\section*{Tauc--Lorentz and Cody--Lorentz dielectric functions}

\subsection*{Conventions and premises}

Fields vary as $e^{-i\omega t}$, the photon energy is $E=\hbar\omega>0$, and the relative dielectric function is $\varepsilon=\varepsilon_1+i\varepsilon_2$ with $\varepsilon_2\ge 0$ for absorption. SI units are used, and $-e$ and $m$ are the charge and mass of the electron. The solid is isotropic. The premises are as follows.

\begin{enumerate}
\item[(P1)] Independent electrons in a local potential fill the valence states and leave the conduction states empty. The wavelength is long enough for the field to be uniform over the sample volume $V$, the macroscopic field acts on each electron, and the wave functions vanish at the sample surface.
\item[(P2)] Per volume, energy and spin direction, the densities of states at the band edges $E_v$ and $E_c=E_v+E_g$, with $E_g>0$, are
\begin{equation}
g_v(\epsilon)=B_v\sqrt{E_v-\epsilon},\qquad g_c(\epsilon)=B_c\sqrt{\epsilon-E_c}, \label{dos}
\end{equation}
each over an energy range $\Delta$ from its edge.
\item[(P3)] Disorder removes the selection rule on the wave vector $k$. Every pair of a valence and a conduction state of equal spin contributes, with a mean-square matrix element that depends at most on the transition energy.
\item[(P4)] Beyond the threshold region, a Lorentz oscillator factor with $A,E_0,C>0$ and $C<2E_0$ supplies the spectral shape. This factor is a model assumption and is not deduced from (P1)--(P3).
\end{enumerate}

The abbreviation
\begin{equation}
D(E)=(E^2-E_0^2)^2+C^2E^2 \label{D}
\end{equation}
is used throughout. The parameters $A$, $E_0$ and $C$ are energies.

\subsection*{Results}

\paragraph{Threshold laws.} For $E_g<E<E_g+\Delta$,
\begin{align}
\varepsilon_2&\propto\frac{(E-E_g)^2}{E^2} &&\text{(constant momentum matrix element)}, \label{tauc}\\
\varepsilon_2&\propto(E-E_g)^2 &&\text{(constant dipole matrix element)}. \label{cody}
\end{align}

\paragraph{Tauc--Lorentz function.} The first law times a Lorentz oscillator gives
\begin{equation}
\varepsilon_2(E)=\frac{A E_0 C\,(E-E_g)^2}{E\,D(E)}\quad(E>E_g),\qquad \varepsilon_2(E)=0\quad(0<E\le E_g). \label{TL}
\end{equation}
At high energy $E^3\varepsilon_2\to AE_0C$. Put
\begin{equation}
u=\frac{E}{E_0},\quad g=\frac{E_g}{E_0},\quad c_0=\frac{C}{E_0},\quad s=\sqrt{1-\tfrac{c_0^2}{4}},\quad \zeta=s+\tfrac{i}{2}c_0, \label{scaled}
\end{equation}
and $d(u)=(u^2-1)^2+c_0^2u^2$. With the principal logarithm $\ln$ and
\begin{equation}
K=(\zeta-g)^2\ln(g-\zeta)-(\zeta+g)^2\ln(g+\zeta), \label{K}
\end{equation}
the real part is
\begin{equation}
\begin{aligned}
\varepsilon_1(E)=\varepsilon_\infty-\frac{A c_0}{\pi E_0}\Bigg\{&\frac{(u-g)^2\ln|u-g|-(u+g)^2\ln(u+g)}{u\,d(u)}\\
&+\frac{1}{s c_0}\,\mathrm{Im}\,\frac{K}{\zeta(\zeta^2-u^2)}\Bigg\}.
\end{aligned}\label{e1}
\end{equation}
At $u=g$ the product $(u-g)^2\ln|u-g|$ takes its limit, zero. The static limit is
\begin{equation}
\varepsilon_1(0)=\varepsilon_\infty+\frac{A c_0}{\pi E_0}\left\{2(2\ln g+1)\,g-\frac{1}{s c_0}\,\mathrm{Im}\,\frac{K}{\zeta^3}\right\}. \label{static}
\end{equation}

\paragraph{Cody--Lorentz function.} Let $E_p>0$ and $E_t>E_g$, and let
\begin{equation}
G(E)=\frac{(E-E_g)^2}{(E-E_g)^2+E_p^2},\qquad L(E)=\frac{AE_0C\,E}{D(E)}. \label{GL}
\end{equation}
The dielectric function with an exponential tail is
\begin{equation}
\varepsilon_2(E)=
\begin{cases}
\dfrac{E_1}{E}\exp\!\left(\dfrac{E-E_t}{E_u}\right), & 0<E\le E_t,\\
G(E)L(E), & E>E_t.
\end{cases}\label{CL}
\end{equation}
Continuity of $\varepsilon_2$ and of its slope at $E_t$ holds if and only if
\begin{equation}
E_1=E_t\,G(E_t)L(E_t),\qquad \frac1{E_u}=\frac1{E_t}+\left.\frac{d\ln(GL)}{dE}\right|_{E_t}, \label{join}
\end{equation}
provided that the second right-hand side is not zero. Written out,
\begin{equation}
\frac1{E_u}=\frac{2(E_0^4-E_t^4)}{E_t\,D(E_t)}+\frac{2E_p^2}{(E_t-E_g)\left[(E_t-E_g)^2+E_p^2\right]}. \label{Eu}
\end{equation}
Hence $E_u>0$ whenever $E_g<E_t\le E_0$.

\subsection*{Proof of the threshold laws}

Let the field $F_0\cos\omega t$ point along $x$. It follows from the vector potential $-(F_0/\omega)\sin\omega t$, so the coupling linear in the field is $-(eF_0/m\omega)\,p_x\sin\omega t$. The quadratic term is uniform in space and causes no transitions. The part of the coupling that raises the energy by $\hbar\omega$ has the amplitude $eF_0/(2\omega m)$, and Fermi's golden rule gives the total rate
\begin{equation}
W=\frac{2\pi}{\hbar}\left(\frac{eF_0}{2\omega m}\right)^2\sum_{v,c}|p_{cv}|^2\,\delta(E_c'-E_v'-E), \label{rate}
\end{equation}
where $E_v'$ and $E_c'$ are the energies of the two states of a pair. The absorbed power per volume is $\hbar\omega W/V$. In terms of the dielectric function it is $\tfrac12\varepsilon_0\omega\varepsilon_2F_0^2$. Equating the two gives
\begin{equation}
\varepsilon_2(E)=\frac{\pi e^2\hbar^2}{\varepsilon_0m^2VE^2}\sum_{v,c}|p_{cv}|^2\,\delta(E_c'-E_v'-E). \label{eps2p}
\end{equation}

For a local potential the Hamiltonian $H$ obeys $[x,H]=i\hbar p_x/m$. Between two eigenstates this yields $|p_{cv}|=(m/\hbar)(E_c'-E_v')|x_{cv}|$. The delta function sets the energy difference to $E$, so the factor $E^2$ cancels:
\begin{equation}
\varepsilon_2(E)=\frac{\pi e^2}{\varepsilon_0V}\sum_{v,c}|x_{cv}|^2\,\delta(E_c'-E_v'-E). \label{eps2x}
\end{equation}

By (P3) the sum over pairs equals twice the mean-square matrix element times $V^2J(E)$. The factor two counts the spin directions, and
\begin{equation}
J(E)=\int g_v(\epsilon)\,g_c(\epsilon+E)\,d\epsilon
=B_vB_c\int_0^{E-E_g}\!\!\sqrt{y\,(E-E_g-y)}\;dy, \label{J}
\end{equation}
where $y=E_v-\epsilon$ is the depth of the initial state below the valence edge. The final state lies $E-E_g-y$ above the conduction edge. Neither distance exceeds $E-E_g$, so \eqref{dos} applies as long as $E-E_g<\Delta$. The integral is the area of a half disc of diameter $E-E_g$. Therefore
\begin{equation}
J(E)=\frac{\pi}{8}B_vB_c\,(E-E_g)^2. \label{Jres}
\end{equation}

Let $P^2=V\,\overline{|p_{cv}|^2}$ and $X^2=V\,\overline{|x_{cv}|^2}$, where the bar is the mean over pairs. If $P^2$ does not depend on $E$, equations \eqref{eps2p} and \eqref{Jres} give
\begin{equation}
\varepsilon_2=\frac{\pi^2e^2\hbar^2B_vB_cP^2}{4\varepsilon_0m^2}\,\frac{(E-E_g)^2}{E^2}. \label{taucfull}
\end{equation}
If instead $X^2$ does not depend on $E$, equations \eqref{eps2x} and \eqref{Jres} give
\begin{equation}
\varepsilon_2=\frac{\pi^2e^2B_vB_cX^2}{4\varepsilon_0}\,(E-E_g)^2. \label{codyfull}
\end{equation}
These are \eqref{tauc} and \eqref{cody}.

\subsection*{The oscillator factor}

A bound charge with resonance energy $E_0$ and damping energy $C$ obeys a damped harmonic equation of motion. Its contribution to the dielectric function is $AE_0/(E_0^2-E^2-iCE)$, where $AE_0$ is the square of the plasma energy of the oscillators. The imaginary part is
\begin{equation}
\mathrm{Im}\,\frac{AE_0}{E_0^2-E^2-iCE}=\frac{AE_0C\,E}{(E_0^2-E^2)^2+C^2E^2}=L(E). \label{lor}
\end{equation}
Multiplication by $(E-E_g)^2/E^2$ gives \eqref{TL}. The numerator of \eqref{TL} then grows as $E^2$ and the denominator as $E^5$, which proves $E^3\varepsilon_2\to AE_0C$.

Extended to all energies, the law \eqref{tauc} tends to a constant and \eqref{cody} grows as $E^2$. In either case the integral of $\varepsilon_2/\xi$ over large energies $\xi$ diverges, and with it the dispersion integral used next.

\subsection*{Causal construction of the real part}

Let $f(\xi)=\xi\,\varepsilon_2(\xi)$ for $\xi>0$. For both model functions, with \eqref{join} and $E_u>0$ in \eqref{CL}, $f$ is bounded and continuous, has a bounded slope, and falls as $\xi^{-2}$ at high energy. Define for complex energy $z$ with $\mathrm{Im}\,z>0$
\begin{equation}
\varepsilon(z)=\varepsilon_\infty+\frac2\pi\int_0^\infty\frac{f(\xi)}{\xi^2-z^2}\,d\xi. \label{disp}
\end{equation}
The denominator does not vanish for real $\xi$, so $\varepsilon(z)$ is analytic in the upper half-plane.

On and above the line $\mathrm{Im}\,z=\eta>0$, one of the factors $|\xi-z|$ and $|\xi+z|$ is at least $|z|$, and the other is at least $\eta$. Hence $|\varepsilon(z)-\varepsilon_\infty|$ is at most a constant divided by $\eta|z|$. The response at time $t$ is the integral of $e^{-izt/\hbar}[\varepsilon(z)-\varepsilon_\infty]$ along this line, up to a constant factor. For $t<0$ Jordan's lemma allows the path to be closed in the upper half-plane, where the integrand has no poles. The response before the stimulus is therefore zero, and the construction is causal.

To reach real energies, use
\begin{equation}
\frac1{\xi^2-z^2}=\frac1{2z}\left(\frac1{\xi-z}-\frac1{\xi+z}\right). \label{split}
\end{equation}
As $z\to E+i0$ with $E>0$, the first term in the bracket becomes $\mathcal P/(\xi-E)+i\pi\delta(\xi-E)$ by the Sokhotski--Plemelj theorem, where $\mathcal P$ denotes the principal value. The second term remains regular. The imaginary part of \eqref{disp} becomes $f(E)/E=\varepsilon_2(E)$, as required, and the real part is
\begin{equation}
\varepsilon_1(E)=\varepsilon_\infty+\frac2\pi\,\mathcal P\!\!\int_0^\infty\frac{\xi\,\varepsilon_2(\xi)}{\xi^2-E^2}\,d\xi. \label{KK}
\end{equation}

\subsection*{Proof of the closed form}

Insert \eqref{TL} in \eqref{KK} and set $\xi=E_0v$. With the scaled quantities \eqref{scaled},
\begin{equation}
\varepsilon_1=\varepsilon_\infty+\frac{2Ac_0}{\pi E_0}\,\mathcal P\!\!\int_g^\infty R(v)\,dv,\qquad R(v)=\frac{(v-g)^2}{d(v)\,(v^2-u^2)}. \label{R}
\end{equation}

The zeros of $d$ satisfy $v^2=1-c_0^2/2\pm isc_0$. Since $\zeta^2=s^2-c_0^2/4+isc_0=1-c_0^2/2+isc_0$, the zeros are $\pm\zeta$ and $\pm\zeta^*$. The condition $C<2E_0$ makes $s>0$, so the four are distinct. For $u>0$ the function $R$ has six simple poles $p_k$ with residues $r_k$, and
\begin{equation}
R(v)=\sum_k\frac{r_k}{v-p_k},\qquad \sum_kr_k=0. \label{pf}
\end{equation}
The sum of residues vanishes because $R$ falls as $v^{-4}$.

An antiderivative is $\sum_kr_k\ln(v-p_k)$, with the logarithm of the modulus for a real pole. For a complex pole the imaginary part of $v-p_k$ is constant and not zero, so the path does not cross the cut of the principal logarithm. At a real pole inside the range, the two end terms of a symmetric gap cancel, which gives the principal value. At $v\to\infty$ the antiderivative vanishes because of \eqref{pf}. Hence
\begin{equation}
\mathcal P\!\!\int_g^\infty R\,dv=-\sum_kr_k\ln(g-p_k), \label{logsum}
\end{equation}
again with the modulus for real poles.

The residues at $\pm u$ are $(u\mp g)^2/[\pm2u\,d(u)]$. They contribute to the sum
\begin{equation}
\frac{(u-g)^2\ln|u-g|-(u+g)^2\ln(u+g)}{2u\,d(u)}. \label{realpart}
\end{equation}
At $\zeta$ the derivative of $d$ is
\begin{equation}
d'(\zeta)=4\zeta(\zeta^2-1)+2c_0^2\zeta=4isc_0\,\zeta, \label{dprime}
\end{equation}
and at $-\zeta$ it has the opposite sign. The poles $\pm\zeta$ together therefore contribute $K/[4isc_0\,\zeta(\zeta^2-u^2)]$. The poles $\pm\zeta^*$ contribute the complex conjugate. The four add up to
\begin{equation}
2\,\mathrm{Re}\,\frac{K}{4isc_0\,\zeta(\zeta^2-u^2)}=\frac1{2sc_0}\,\mathrm{Im}\,\frac{K}{\zeta(\zeta^2-u^2)}. \label{impart}
\end{equation}
Inserting \eqref{realpart} and \eqref{impart} in \eqref{logsum} and \eqref{R} gives \eqref{e1}. At $u=g$ the integrand of \eqref{R} is regular and the residue at $v=u$ is zero, in accord with the stated limit.

For the static limit let $q(x)=x^2\ln x$. The numerator of the first term in \eqref{e1} is $q(g-u)-q(g+u)$ for $u<g$. Divided by $u$, it tends to $-2q'(g)=-2(2\ln g+1)\,g$, while $d(u)\to1$. This proves \eqref{static}.

\subsection*{Proof of the joining conditions}

Near the gap $G$ approaches $(E-E_g)^2/E_p^2$, which is the law \eqref{cody}. At high energy $G\to1$, so $GL$ approaches the Lorentz form.

At $E_t$ the tail in \eqref{CL} has the value $E_1/E_t$. Equality with $G(E_t)L(E_t)$ gives the first condition in \eqref{join}. The values are equal and positive, so equality of slopes is the same as equality of logarithmic slopes. For the tail this slope is $-1/E_t+1/E_u$. Setting it equal to $d\ln(GL)/dE$ at $E_t$ gives the second condition. Both steps can be reversed, which proves the equivalence.

For the explicit form, note that $EL\propto E^2/D$. Hence
\begin{equation}
\frac1E+\frac{d\ln L}{dE}=\frac{2D-E\,D'}{E\,D}=\frac{2(E_0^4-E^4)}{E\,D}, \label{Lslope}
\end{equation}
because $ED'=4E^4-4E^2E_0^2+2(CE)^2$. Further,
\begin{equation}
\frac{d\ln G}{dE}=\frac2{E-E_g}-\frac{2(E-E_g)}{(E-E_g)^2+E_p^2}=\frac{2E_p^2}{(E-E_g)[(E-E_g)^2+E_p^2]}. \label{Gslope}
\end{equation}
The sum at $E_t$ is \eqref{Eu}. For $E_g<E_t\le E_0$ its first term is not negative and its second is positive, so $E_u>0$. If $E_t\to E_g$ with the other parameters fixed, multiplication of \eqref{Eu} by $E_t-E_g$ shows that $E_u/(E_t-E_g)\to\tfrac12$. The tail width is thus not an independent parameter once $E_t$ is chosen.

The factor $1/E$ in the tail has a direct meaning. Let $n+i\kappa=\sqrt{\varepsilon}$. The intensity decays with the absorption coefficient $\alpha=2\kappa E/(\hbar c)$, and $\varepsilon_2=2n\kappa$, so
\begin{equation}
n\alpha=\frac{E\,\varepsilon_2}{\hbar c}=\frac{E_1}{\hbar c}\exp\!\left(\frac{E-E_t}{E_u}\right)\qquad(0<E\le E_t). \label{urbach}
\end{equation}
The product $n\alpha$ is a pure exponential in the tail.

\subsection*{Numerical illustration: a model amorphous-carbon hard mask}

Consider a model amorphous-carbon hard mask of thickness 200 nm, through which an alignment mark is read at the vacuum wavelength 633 nm. The following parameters are assumed: $E_g=$ 1.0 eV, $E_0=$ 5.0 eV, $C=$ 4.0 eV, $A=$ 25 eV and $\varepsilon_\infty=$ 1. The results belong to this model.

The photon energy is 1.96 eV, which lies above the gap. Equation \eqref{TL} gives $\varepsilon_2=$ 0.461, and \eqref{e1} gives $\varepsilon_1=$ 4.08. The static value from \eqref{static} is 3.33. From
\begin{equation}
n=\sqrt{\tfrac12(|\varepsilon|+\varepsilon_1)},\qquad \kappa=\sqrt{\tfrac12(|\varepsilon|-\varepsilon_1)} \label{nk}
\end{equation}
follow $n=$ 2.02 and $\kappa=$ 0.114. The absorption coefficient is 2.26 µm$^{-1}$. Apart from reflections at the interfaces, one passage at normal incidence transmits the fraction 0.636 of the intensity.

For the Cody--Lorentz function keep $E_g$, $E_0$, $C$ and $A$, and assume $E_p=$ 1.0 eV and $E_t=$ 1.3 eV. Equations \eqref{join} and \eqref{Eu} then fix $E_1=$ 0.122 eV and $E_u=$ 128 meV. At $E=E_g$, where the Tauc--Lorentz $\varepsilon_2$ is zero, the tail gives $\varepsilon_2=$ 0.0118. By \eqref{urbach} this corresponds to $n\alpha=$ 598 cm$^{-1}$.

The Tauc–Lorentz $\varepsilon_2$ vanishes up to the gap, whereas the Cody–Lorentz $\varepsilon_2$ has an exponential tail that extends below it. Both are plotted against photon energy for $E_g=$ 1.0 eV, $E_0=$ 5.0 eV, $C=$ 4.0 eV and $A=$ 25 eV, with $E_p=$ 1.0 eV and $E_t=$ 1.3 eV in the Cody–Lorentz function. The tail joins the upper branch at $E_t$ without a step or a kink, and the Cody–Lorentz curve lies above the Tauc–Lorentz curve over the whole range shown.

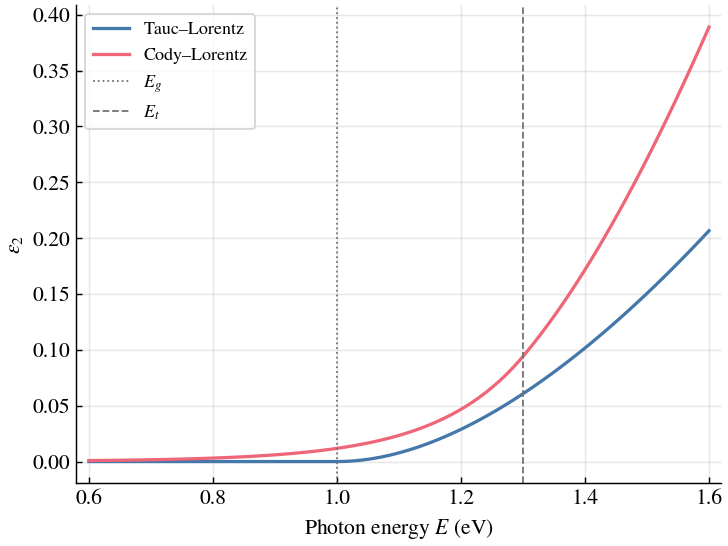

